# Hot carriers in a cold lattice

In a model of very pure n-type GaAs, electrons scatter only from the electric fields that thermal sound waves create in this piezoelectric crystal. Collisions are treated as elastic, and screening is neglected. Panel (a) shows how the electrons are spread over energy, and panel (b) how long their momentum survives. For each colour, electrons and lattice share one temperature.

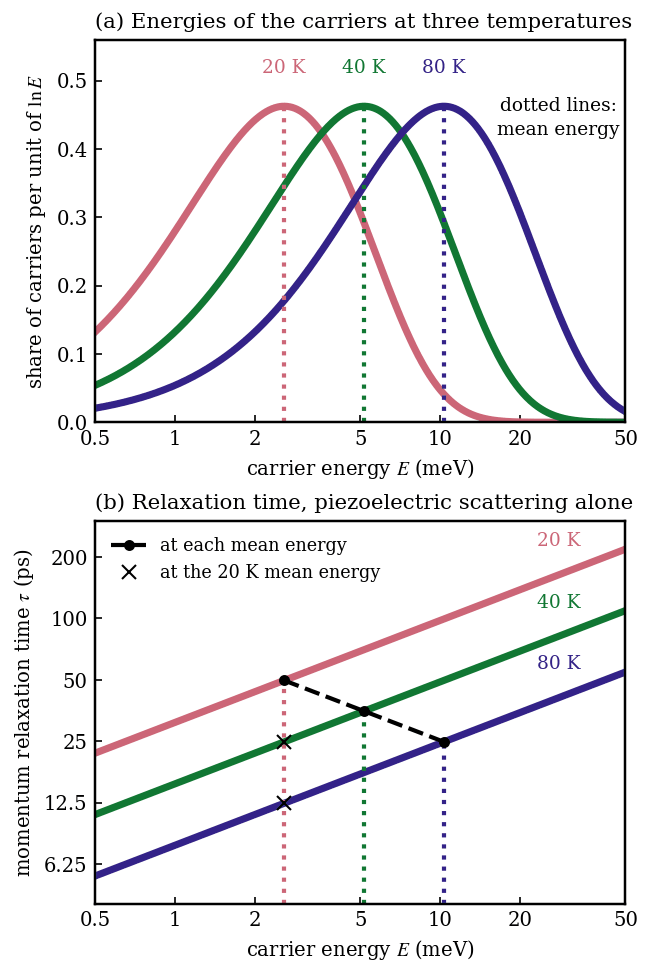

Now separate the two temperatures. The electrons are heated to a Maxwell distribution at 80 K, while the lattice stays at 20 K. What is the momentum relaxation time at the electrons' new mean energy?

**A.** about 12.5 ps  
**B.** about 25 ps  
**C.** about 50 ps  
**D.** about 100 ps

**Answer: D.**

The electron temperature fixes the energy: take the dark blue dotted line in (a). The lattice temperature fixes the scattering strength, and so the line to use in (b): the salmon one. Continue the blue dotted line upward in (b), past its black dot, until it meets the salmon line.

Heating the electrons alone therefore *lengthens* the relaxation time. Faster electrons typically exchange more momentum in a collision, and the squared piezoelectric coupling falls as the inverse square of that exchange. This outweighs the larger number of final states.

**Why the others fail**

- **A** is the lower cross: an 80 K lattice with electrons still at the 20 K mean energy. It is the reverse experiment.
- **B** is the blue dot, where both are at 80 K. The hotter lattice divides the time by four, and the faster electrons give back a factor of two.
- **C** is the salmon dot, the starting point. It would remain correct if the lines in (b) were flat.

Because $\tau\propto\sqrt{E}$ on each line, the mobility set by this mechanism scales in the same way: it doubles when only the electrons are heated from 20 to 80 K, and halves when the lattice warms with them.